\section*{Margin notes on the accelerated-frame identity and the force sum rule}

\paragraph{Conventions.}
A finite system of $N$ nonrelativistic electrons, each of mass $m$ and charge $-e$ with $e>0$, has the Hamiltonian
\begin{equation}
H_0=\sum_i\Big[\frac{\mathbf p_i^2}{2m}+v_0(\mathbf r_i)\Big]+\sum_{i<j}w(\mathbf r_i-\mathbf r_j).
\end{equation}
The potential energies $v_0$ and $w$ are real and independent of spin, and there is no magnetic field, so the eigenfunctions can be taken real. The ground state $\Psi_0$, with energy $E_0$ and density $n_0$, is bound, nondegenerate apart from spin orientation, and separated from the excited states by a gap. The density decays fast enough for surface terms to vanish. The excited states $\Psi_k$ have energies $E_0+\hbar\omega_k$, and sums over $k$ include the continuum.

A perturbation $\delta v(\mathbf r)e^{-i\omega t}+\text{c.c.}$ with $\operatorname{Im}\omega>0$ vanishes in the remote past. We assume that the density change it causes has a first-order term, $\delta n(\mathbf r)e^{-i\omega t}+\text{c.c.}$, and define the response function by
\begin{equation}
\delta n(\mathbf r)=\int d^3r'\,\chi(\mathbf r,\mathbf r',\omega)\,\delta v(\mathbf r'),
\end{equation}
or $\delta n=\chi\,\delta v$ for short. Real frequencies, including zero, are reached as limits. A uniform electric field $\mathcal E$ along $z$ corresponds to $\delta v=e\mathcal Ez$, and the induced dipole moment $-e\int z\,\delta n\,d^3r=\alpha\mathcal E$ defines the polarizability $\alpha(\omega)$ along that axis.

\paragraph{Problem 1. Beside ``the response function is symmetric''.}
Express $\chi$ through the transition densities $\rho_k(\mathbf r)=\langle\Psi_k|\hat n(\mathbf r)|\Psi_0\rangle$, where $\hat n(\mathbf r)=\sum_i\delta(\mathbf r-\mathbf r_i)$. Show that its two positions can be exchanged and that a constant potential causes no response.

\emph{Solution.}
Put $V_k=\int\rho_k\,\delta v\,d^3r$ and remove the phase $e^{-iE_0t/\hbar}$ from the state. To first order the amplitude of $\Psi_k$ obeys
\begin{equation}
i\hbar\dot c_k=\hbar\omega_kc_k+V_ke^{-i\omega t}+V_k^*e^{i\omega^*t}.
\end{equation}
The density change is $\sum_k\rho_k(c_k+c_k^*)$. The coefficient of $e^{-i\omega t}$ is $V_k/[\hbar(\omega-\omega_k)]$ in $c_k$ and $-V_k/[\hbar(\omega+\omega_k)]$ in $c_k^*$. Adding the two gives
\begin{equation}\label{eq:chi}
\chi(\mathbf r,\mathbf r',\omega)=\frac2\hbar\sum_k\frac{\omega_k\,\rho_k(\mathbf r)\rho_k(\mathbf r')}{\omega^2-\omega_k^2}.
\end{equation}
This is symmetric in $\mathbf r$ and $\mathbf r'$, and the gap keeps its poles away from $\omega=0$. Orthogonality gives $\int\rho_k\,d^3r=0$, so $\chi$ annihilates constants. For two functions $a$ and $b$ we write
\begin{equation}
(a,b)_\omega=\iint a(\mathbf r)\,\chi(\mathbf r,\mathbf r',\omega)\,b(\mathbf r')\,d^3r\,d^3r'=(b,a)_\omega .
\end{equation}

\paragraph{Problem 2. Beside ``go to the accelerated frame''.}
Find a potential that carries the ground state rigidly along a prescribed path $\mathbf x(t)$, and give the wave function with its phase.

\emph{Solution.}
Each electron must be displaced by $\mathbf x$ and given the momentum $m\dot{\mathbf x}$. With $\mathbf R=\sum_i\mathbf r_i$ and $\mathbf P=\sum_i\mathbf p_i$, try
\begin{equation}\label{eq:psi}
\Psi=e^{i\Theta/\hbar}\,\widetilde\Psi_0,\qquad
\Theta=m\dot{\mathbf x}\cdot\mathbf R-S(t)-E_0t,
\end{equation}
where $\widetilde\Psi_0=\Psi_0(\mathbf r_1-\mathbf x,\dots,\mathbf r_N-\mathbf x)$. The time derivative acts on the phase and on the shifted arguments:
\begin{equation}\label{eq:dt}
i\hbar\,\partial_t\Psi=e^{i\Theta/\hbar}\big[E_0+\dot S-m\ddot{\mathbf x}\cdot\mathbf R+\dot{\mathbf x}\cdot\mathbf P\big]\widetilde\Psi_0 .
\end{equation}
Moving the phase to the left through the kinetic energy replaces $\mathbf p_i$ by $\mathbf p_i+m\dot{\mathbf x}$. The interaction depends on differences of positions and is unchanged by a common shift. If $\widetilde H_0$ denotes the Hamiltonian with the displaced potential $v_0(\mathbf r-\mathbf x)$, then $\widetilde H_0\widetilde\Psi_0=E_0\widetilde\Psi_0$, and
\begin{equation}\label{eq:Hpsi}
\widetilde H_0\Psi=e^{i\Theta/\hbar}\big[E_0+\tfrac12Nm\dot{\mathbf x}^2+\dot{\mathbf x}\cdot\mathbf P\big]\widetilde\Psi_0 .
\end{equation}
Choose $\dot S=\tfrac12Nm\dot{\mathbf x}^2$. Then \eqref{eq:dt} exceeds \eqref{eq:Hpsi} by $-m\ddot{\mathbf x}\cdot\mathbf R\,\Psi$, which is the action of a one-body potential. Hence \eqref{eq:psi} solves the Schr\"odinger equation, with potential and density
\begin{equation}\label{eq:rigid}
v(\mathbf r,t)=v_0(\mathbf r-\mathbf x)-m\ddot{\mathbf x}\cdot\mathbf r,\qquad
n(\mathbf r,t)=n_0(\mathbf r-\mathbf x).
\end{equation}

\emph{On the sign.} The added term exerts the force $+m\ddot{\mathbf x}$ on each electron. In the moving frame it cancels the inertial force $-m\ddot{\mathbf x}$, so the electrons there feel the static potential $v_0$. No expansion in $\mathbf x$ has been made.

\paragraph{Problem 3. Beside ``now linearize''.}
Turn \eqref{eq:rigid} into an identity for $\chi$. What is the response if the potential $v_0$ is shaken without the added uniform force?

\emph{Solution.}
Take $\mathbf x(t)=\boldsymbol\xi e^{-i\omega t}+\text{c.c.}$ Both $\mathbf x$ and $\dot{\mathbf x}$ vanish in the remote past, so \eqref{eq:psi} starts from the ground state, as the definition of $\chi$ requires. The amplitude of $\ddot{\mathbf x}$ is $-\omega^2\boldsymbol\xi$, and the first-order terms of \eqref{eq:rigid} are
\begin{equation}
\delta v=-\boldsymbol\xi\cdot\big[\nabla v_0-m\omega^2\mathbf r\big],\qquad
\delta n=-\boldsymbol\xi\cdot\nabla n_0 .
\end{equation}
They are related by $\delta n=\chi\,\delta v$ for every $\boldsymbol\xi$. This is the accelerated-frame identity:
\begin{equation}\label{eq:id}
\boxed{\int d^3r'\,\chi(\mathbf r,\mathbf r',\omega)\big[\nabla'v_0(\mathbf r')-m\omega^2\mathbf r'\big]=\nabla n_0(\mathbf r).}
\end{equation}
A change of origin adds a constant to the bracket, which by Problem 1 has no effect. With the abbreviation $g=\partial_zv_0$, the $z$ component reads $\chi(g-m\omega^2z)=\partial_zn_0$.

Shaking $v_0$ alone along $z$ means $\delta v=-\xi g$, and so
\begin{equation}
\delta n=-\xi\,\partial_zn_0-m\omega^2\xi\,\chi z .
\end{equation}
The first term is the rigid shift. The second is the deformation of the cloud, and it equals the response to a uniform field $\mathcal E=-m\omega^2\xi/e$.

\paragraph{Problem 4. Beside ``the right side does not depend on frequency''.}
The function $\chi$ has poles at the excitation frequencies, while the right side of \eqref{eq:id} has none. Show how they cancel, and so prove \eqref{eq:id} a second time.

\emph{Solution.}
Let $D=\sum_iz_i$, $P=\sum_ip_{iz}$ and $G=\sum_ig(\mathbf r_i)$. The interaction commutes with $D$ because it is a function of positions, and with $P$ because it is invariant under a common shift. Therefore
\begin{equation}
[H_0,D]=-\frac{i\hbar}{m}P,\qquad [H_0,P]=i\hbar G .
\end{equation}
Take matrix elements between $\langle\Psi_k|$ and $|\Psi_0\rangle$, and mark them by the index $k$. Each commutator with $H_0$ supplies a factor $\hbar\omega_k$, so
\begin{equation}
P_k=im\omega_kD_k,\qquad G_k=m\omega_k^2D_k .
\end{equation}
The perturbation $g-m\omega^2z$ thus has the matrix element $m(\omega_k^2-\omega^2)D_k$, which vanishes at the very frequency where the $k$th term of \eqref{eq:chi} has its pole. What remains is
\begin{equation}\label{eq:cancel}
\chi(g-m\omega^2z)=-\frac{2m}{\hbar}\sum_k\omega_kD_k\,\rho_k(\mathbf r).
\end{equation}
To do the sum, use $[P,\hat n(\mathbf r)]=i\hbar\,\partial_z\hat n(\mathbf r)$. Its sign follows because a derivative of $\delta(\mathbf r-\mathbf r_i)$ with respect to $z_i$ is minus the derivative with respect to $z$. Take the ground-state expectation value and insert a complete set of states. The ground-state term drops out of the commutator, leaving
\begin{equation}\label{eq:local}
i\hbar\,\partial_zn_0=\sum_k(P_k^*-P_k)\rho_k=-2im\sum_k\omega_kD_k\,\rho_k .
\end{equation}
The right side of \eqref{eq:cancel} is therefore $\partial_zn_0$.

\paragraph{Problem 5. Beside ``taking moments gives the force sum rule''.}
Integrate the identity against $z$ and against $g$, and interpret the first result as an equation of motion.

\emph{Solution.}
Integration by parts gives $\int z\,\partial_zn_0\,d^3r=-N$, and the definition of the polarizability gives $\alpha=-e^2(z,z)_\omega$. The moment of \eqref{eq:id} with $z$ is then $(z,g)_\omega+m\omega^2\alpha/e^2=-N$.

\emph{On the order of the arguments.} The quantity $(z,g)_\omega$ describes the displacement caused by shaking the potential. The force on the electrons caused by a uniform field involves $(g,z)_\omega$. The symmetry of Problem 1 makes the two equal, and we obtain the force sum rule
\begin{equation}\label{eq:force}
\boxed{(g,z)_\omega=-N-\frac{m\omega^2}{e^2}\,\alpha(\omega).}
\end{equation}
The moment with $g$, combined with \eqref{eq:force}, gives
\begin{equation}\label{eq:gg}
(g,g)_\omega=-C-m\omega^2\Big[N+\frac{m\omega^2}{e^2}\alpha(\omega)\Big],\qquad
C=-\int g\,\partial_zn_0\,d^3r .
\end{equation}
Thus $\alpha$ and the ground-state number $C$ fix all three responses formed from $z$ and $g$.

In a uniform field, $\delta\langle D\rangle=-\alpha\mathcal E/e$ and $\delta\langle G\rangle=e\mathcal E\,(g,z)_\omega$. Multiplied by $e\mathcal E$, equation \eqref{eq:force} becomes
\begin{equation}
-m\omega^2\,\delta\langle D\rangle=-\delta\langle G\rangle-Ne\mathcal E .
\end{equation}
This is Newton's law for the whole cloud. The forces are those of the binding potential and of the field, since the mutual forces of the electrons cancel in pairs.

For later use define the oscillator strengths $f_k=2m\omega_kD_k^2/\hbar\ge0$. Equation \eqref{eq:chi} and the moment of \eqref{eq:local} with $z$ give
\begin{equation}\label{eq:trk}
\alpha(\omega)=\frac{e^2}{m}\sum_k\frac{f_k}{\omega_k^2-\omega^2},\qquad \sum_kf_k=N .
\end{equation}
The second relation is the Thomas--Reiche--Kuhn sum rule.

\paragraph{Problem 6. Beside ``two special cases follow''.}
(a) Find $\delta n$ and $\alpha$ for $v_0=\tfrac12m\omega_0^2r^2$. (b) For a potential $v_0=\sum_Iv_I(\mathbf r-\mathbf X_I)$ made by centres at $\mathbf X_I$, show that $\omega=0$ gives the translational, or acoustic, sum rule for the force constants.

\emph{Solution.}
(a) Here $g=m\omega_0^2z$, so the two terms of the bracket in \eqref{eq:id} are proportional, and $m(\omega_0^2-\omega^2)\chi z=\partial_zn_0$. For $\delta v=e\mathcal Ez$ it follows that
\begin{equation}
\delta n=\frac{e\mathcal E\,\partial_zn_0}{m(\omega_0^2-\omega^2)},\qquad
\alpha(\omega)=\frac{Ne^2}{m(\omega_0^2-\omega^2)} .
\end{equation}
The cloud moves rigidly, with amplitude $-e\mathcal E/[m(\omega_0^2-\omega^2)]$. The interaction enters the shape $n_0$ but drops out of $\alpha$. Comparison with \eqref{eq:trk} places the whole oscillator strength at $\omega_0$.

(b) At zero frequency the identity is
\begin{equation}\label{eq:static}
\int d^3r'\,\chi(\mathbf r,\mathbf r',0)\,\nabla'v_0(\mathbf r')=\nabla n_0(\mathbf r).
\end{equation}
Displacing centre $I$ by $\mathbf s_I$ changes the potential by $-\mathbf s_I\cdot\nabla v_I+\tfrac12(\mathbf s_I\cdot\nabla)^2v_I$ through second order. The quadratic part enters the energy through its expectation value. The linear part enters through second-order perturbation theory, as $-\sum_kV_k^2/(\hbar\omega_k)=\tfrac12(\delta v,\delta v)_0$. With Cartesian indices $\mu,\nu$, the second derivatives of $E_0$ are therefore
\begin{equation}
\Phi_{I\mu,J\nu}=\delta_{IJ}\int n_0\,\partial_\mu\partial_\nu v_I\,d^3r+(\partial_\mu v_I,\partial_\nu v_J)_0 ,
\end{equation}
where derivatives of a singular $v_I$ are read as distributions. Summing over $J$ assembles $\partial_\nu v_0$ in the last argument, and \eqref{eq:static} gives
\begin{equation}
\sum_J\Phi_{I\mu,J\nu}=\int\big[n_0\,\partial_\mu\partial_\nu v_I+(\partial_\mu v_I)\,\partial_\nu n_0\big]d^3r=0,
\end{equation}
because the integrand is the derivative $\partial_\nu(n_0\,\partial_\mu v_I)$. A repulsion between the centres that depends on their separations obeys the same rule by itself. A common displacement of all centres therefore produces no restoring force on any of them.

\paragraph{Problem 7. Beside ``the kernel must respect the identity''.}
Let noninteracting electrons in the Kohn--Sham potential $v_s=v_0+u$ have the density $n_0$, a ground state that meets the conventions, and the response function $\chi_s$. Let a kernel $K(\mathbf r,\mathbf r',\omega)$ give the interacting response through
\begin{equation}\label{eq:dyson}
\delta n=\chi_s\,(\delta v+K\,\delta n).
\end{equation}
What does \eqref{eq:id} demand of $K$?

\emph{Solution.}
The proof of \eqref{eq:id} covers $w=0$, so $\chi_s(g+\partial_zu-m\omega^2z)=\partial_zn_0$. The interacting identity says that $\delta v=g-m\omega^2z$ and $\delta n=\partial_zn_0$ satisfy \eqref{eq:dyson}. Subtracting the two statements removes both $g$ and the inertial term:
\begin{equation}
\chi_s\,(K\,\partial_zn_0-\partial_zu)=0 .
\end{equation}
Assume that at the frequency considered $\chi_s$ annihilates no nonconstant function. Then, up to a constant that has no effect in \eqref{eq:dyson},
\begin{equation}\label{eq:kernel}
\int d^3r'\,K(\mathbf r,\mathbf r',\omega)\,\nabla'n_0(\mathbf r')=\nabla u(\mathbf r).
\end{equation}
Conversely, if a model pair $u$, $K$ obeys \eqref{eq:kernel}, then $\partial_zn_0$ solves \eqref{eq:dyson} for $\delta v=g-m\omega^2z$. Where that solution is unique, the model obeys \eqref{eq:id} with its own density.

\emph{On the Hartree part.} Write $u=v_{\rm H}+v_{\rm xc}$ and $K=w+f_{\rm xc}$, with $v_{\rm H}=\int w(\mathbf r-\mathbf r')n_0(\mathbf r')\,d^3r'$. Integration by parts shows that $w$ and $v_{\rm H}$ satisfy \eqref{eq:kernel} by themselves, which leaves $f_{\rm xc}\nabla n_0=\nabla v_{\rm xc}$. For a local potential $v_{\rm xc}=F(n_0(\mathbf r))$ and its adiabatic kernel $f_{\rm xc}=F'(n_0)\,\delta(\mathbf r-\mathbf r')$, this condition is the chain rule.

\paragraph{Problem 8. Beside ``the electrons shield the nucleus''.}
A point nucleus of charge $Ze$ is held fixed at the origin, and the ground state is spherical. Define the dipole shielding factor $\gamma$ by writing the total field at the nucleus as $(1-\gamma)\mathcal E$. Find $\gamma(\omega)$.

\emph{Solution.}
In SI units $v_0=-Ze^2/(4\pi\varepsilon_0r)$, so $g=Ze^2z/(4\pi\varepsilon_0r^3)$. The unperturbed cloud makes no field at the origin. An induced charge $-e\,\delta n\,d^3r$ at $\mathbf r$ makes a field there that points toward $\mathbf r$ when $\delta n>0$. By axial symmetry the total lies along $z$:
\begin{equation}
\mathcal E_{\rm ind}=\frac{e}{4\pi\varepsilon_0}\int\frac{z}{r^3}\,\delta n\,d^3r
=\frac1{Ze}\int g\,\delta n\,d^3r=\frac{\mathcal E}{Z}\,(g,z)_\omega .
\end{equation}
The middle step uses the fact that the nucleus is the sole source of $v_0$. Since $\gamma=-\mathcal E_{\rm ind}/\mathcal E$, equations \eqref{eq:force} and \eqref{eq:trk} give
\begin{equation}\label{eq:gamma}
\gamma(\omega)=\frac NZ+\frac{m\omega^2\alpha(\omega)}{Ze^2}=\frac1Z\sum_k\frac{f_k\,\omega_k^2}{\omega_k^2-\omega^2}.
\end{equation}
In particular $\gamma(0)=N/Z$, whatever the interaction $w$. The static force on the nucleus is $Ze(1-N/Z)\mathcal E=(Z-N)e\mathcal E$, which is the force of the applied field on the whole ion. Let $\omega_1$ be the lowest excitation frequency with $f_k\ne0$. For $0<\omega<\omega_1$ every contributing term in \eqref{eq:gamma} grows with $\omega$, so $\gamma$ rises above $N/Z$.

\paragraph{Problem 9. Beside ``this can be checked for a Coulomb orbital''.}
From here on use atomic units, $\hbar=m=e=4\pi\varepsilon_0=1$. Put $N=1$ or $2$ noninteracting electrons into the orbital $\phi=(\zeta^3/\pi)^{1/2}e^{-\zeta r}$ of the potential $v_s=-\zeta/r$. Find the static polarizability $\alpha_s(0)$ and shielding factor $\gamma_s(0)$ without the sum rule, and evaluate $C$.

\emph{Solution.}
Write the perturbed orbital as $(1+\mathcal Eq)\phi$. The first-order energy vanishes by parity. Since $\nabla\phi=-\zeta\phi\,\mathbf r/r$, the first-order Schr\"odinger equation and its solution are
\begin{equation}
-\tfrac12\nabla^2q+\zeta\,\partial_rq=-r\cos\theta,\qquad
q=-\frac{1}{\zeta^2}\Big(r+\frac{\zeta r^2}{2}\Big)\cos\theta .
\end{equation}
Substitution confirms this, with $\nabla^2(r\cos\theta)=0$ and $\nabla^2(r^2\cos\theta)=4\cos\theta$. The density change is $\delta n=2\mathcal Eq\,n_0$, where $n_0=N\phi^2$. The angular average of $\cos^2\theta$ is $1/3$, and the orbital has the moments $\langle r^j\rangle=(j+2)!/[2(2\zeta)^j]$. Integrating $-\delta n/\mathcal E$ against $z$ and against $z/r^3$ gives
\begin{equation}\label{eq:alphas}
\alpha_s(0)=\frac{2N}{3\zeta^2}\Big[\langle r^2\rangle+\frac\zeta2\langle r^3\rangle\Big]=\frac{9N}{2\zeta^4},
\end{equation}
\begin{equation}\label{eq:gammas}
\gamma_s(0)=\frac{2N}{3\zeta^2}\Big[\langle r^{-1}\rangle+\frac\zeta2\Big]=\frac N\zeta .
\end{equation}
The last result agrees with \eqref{eq:gamma} for a nucleus of charge $\zeta$. With $g_s=\partial_zv_s=\zeta\cos\theta/r^2$, the factor $r^2$ of the volume element cancels in $C$:
\begin{equation}
C=-\frac{4\pi\zeta}{3}\int_0^\infty\frac{dn_0}{dr}\,dr=\frac{4\pi\zeta}{3}\,n_0(0)=\frac{4N\zeta^4}{3}.
\end{equation}

\paragraph{Problem 10. Beside ``use a screened nuclear charge''.}
Model the repulsion in a two-electron ion by $u=\sigma/r$, with an assumed screening constant $0<\sigma<Z$, so that $\zeta=Z-\sigma$. Equation \eqref{eq:gammas} then gives $N/\zeta$ instead of $N/Z$. Locate the fault and repair it.

\emph{Solution.}
Using $\chi_s$ for $\chi$ sets $K=0$, although $\nabla u\ne0$. This violates \eqref{eq:kernel}: the screening potential stays at the origin and exerts a net force on the displaced cloud, whereas the mutual forces it represents sum to zero. Complete the model with the symmetric kernel
\begin{equation}
K(\mathbf r,\mathbf r')=\frac{\sigma}{\zeta C}\,\nabla v_s(\mathbf r)\cdot\nabla'v_s(\mathbf r').
\end{equation}
By spherical symmetry and the definition of $C$, it gives $K\,\partial_zn_0=-(\sigma/\zeta)g_s=\partial_zu$, as required.

Put $Q=\int g_s\,\delta n\,d^3r$, so that $\gamma=-Q/(\zeta\mathcal E)$. For a field along $z$, equation \eqref{eq:dyson} becomes
\begin{equation}\label{eq:model}
\delta n=\chi_s\Big(\mathcal Ez+\frac{\sigma Q}{\zeta C}\,g_s\Big).
\end{equation}
Define $B=N+\omega^2\alpha_s(\omega)$. Applied to $\chi_s$, the sum rules \eqref{eq:force} and \eqref{eq:gg} give $(g_s,z)_\omega=-B$ and $(g_s,g_s)_\omega=-C-\omega^2B$. The moment of \eqref{eq:model} with $g_s$ is therefore
\begin{equation}
Q=-B\mathcal E-\frac\sigma\zeta\Big(1+\frac{\omega^2B}{C}\Big)Q .
\end{equation}
Solve for $Q$ using $\zeta+\sigma=Z$, and then take the moment of \eqref{eq:model} with $z$. The results are
\begin{equation}\label{eq:repaired}
\gamma(\omega)=\frac{B}{Z+\sigma\omega^2B/C},\qquad
\alpha(\omega)=\alpha_s(\omega)-\frac{\sigma\gamma B}{C}.
\end{equation}
They satisfy $N+\omega^2\alpha=B-\sigma\omega^2\gamma B/C=Z\gamma$, which is \eqref{eq:gamma}. At $\omega=0$ we have $B=N$, and $\gamma(0)=N/Z$ is restored for every $\sigma$.

\paragraph{Problem 11. Beside ``for Li$^+$ the shielding factor is $N/Z$''.}
Take Li$^+$, with $Z=3$ and $N=2$, a fixed point nucleus, and a spherical singlet ground state that meets the conventions. (a) Evaluate the model of Problem 10 with the assumed value $\sigma=0.3$, in a static field and in a uniform field with $\hbar\omega=20$ eV. (b) Give the static shielding factor of the interacting ion, and the field and force at its nucleus.

\emph{Solution.}
(a) The orbital exponent is $\zeta=2.70$. Without the kernel the model gives $\alpha_s(0)=0.169$ in atomic units and $\gamma_s(0)=0.741$, which is too large by the factor $Z/\zeta=1.11$. With the kernel, \eqref{eq:repaired} gives $\gamma(0)=N/Z$ and
\begin{equation}
\alpha(0)=\frac{N}{\zeta^4}\Big(\frac92-\frac{3\sigma}{4Z}\Big)=0.167 .
\end{equation}

At finite frequency we need $\alpha_s(\omega)$. The lowest dipole excitation of the noninteracting electrons is $1s\to2p$, with $\omega_1=\tfrac12\zeta^2(1-\tfrac14)=3\zeta^2/8$, or 74.4 eV. The applied frequency, $\omega=0.735$ in atomic units, lies below it. Each term of \eqref{eq:trk} is its static value times $1/(1-\omega^2/\omega_k^2)$, so
\begin{equation}
\alpha_s(0)\le\alpha_s(\omega)\le\frac{\alpha_s(0)}{1-\omega^2/\omega_1^2}.
\end{equation}
With \eqref{eq:alphas} this places $B$ between 2.091 and 2.099. The expression for $\gamma$ in \eqref{eq:repaired} increases with $B$, and $C=142$, so
\begin{equation}
0.6966\le\gamma(\omega)\le0.6990 .
\end{equation}
Both bounds lie above the static value. This interval and the polarizabilities rest on the assumed $\sigma$ and are results of the model.

Only with the kernel does the shielding factor start from $N/Z$ at zero frequency; without it, $\gamma_s=B/\zeta$ starts from 0.741 and stays too high by comparison over the whole range plotted. Both curves show the model of Li$^+$ with $\sigma=0.3$ against the photon energy, with $\alpha_s(\omega)$ evaluated numerically, and both rise toward the first excitation at 74.4 eV. The two bounds enclose the result with the kernel, nearly coinciding up to the applied 20 eV and spreading apart at higher energies.

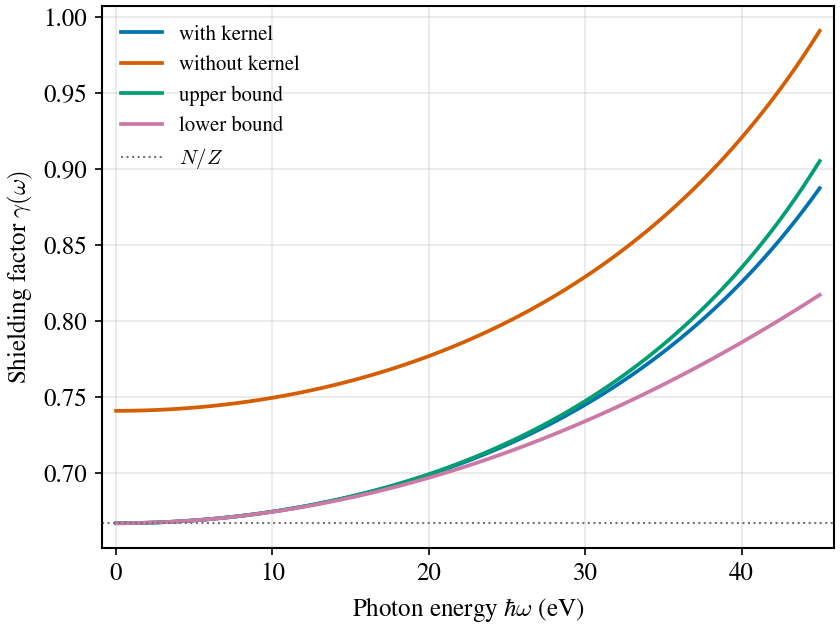

(b) For the interacting ion no model is needed. The gap keeps $\alpha(0)$ finite, so the term containing the polarizability drops out of \eqref{eq:gamma} at $\omega=0$:
\begin{equation}
\boxed{\gamma_{\mathrm{Li}^+}(0)=\frac NZ=\frac23\approx0.667 .}
\end{equation}
To first order in a static uniform field $\mathcal E$, the two electrons produce the field $-\tfrac23\mathcal E$ at the nucleus and leave $\tfrac13\mathcal E$ there. The force on the nucleus is $3e\cdot\tfrac13\mathcal E=e\mathcal E$, the force of the applied field on the net charge of Li$^+$.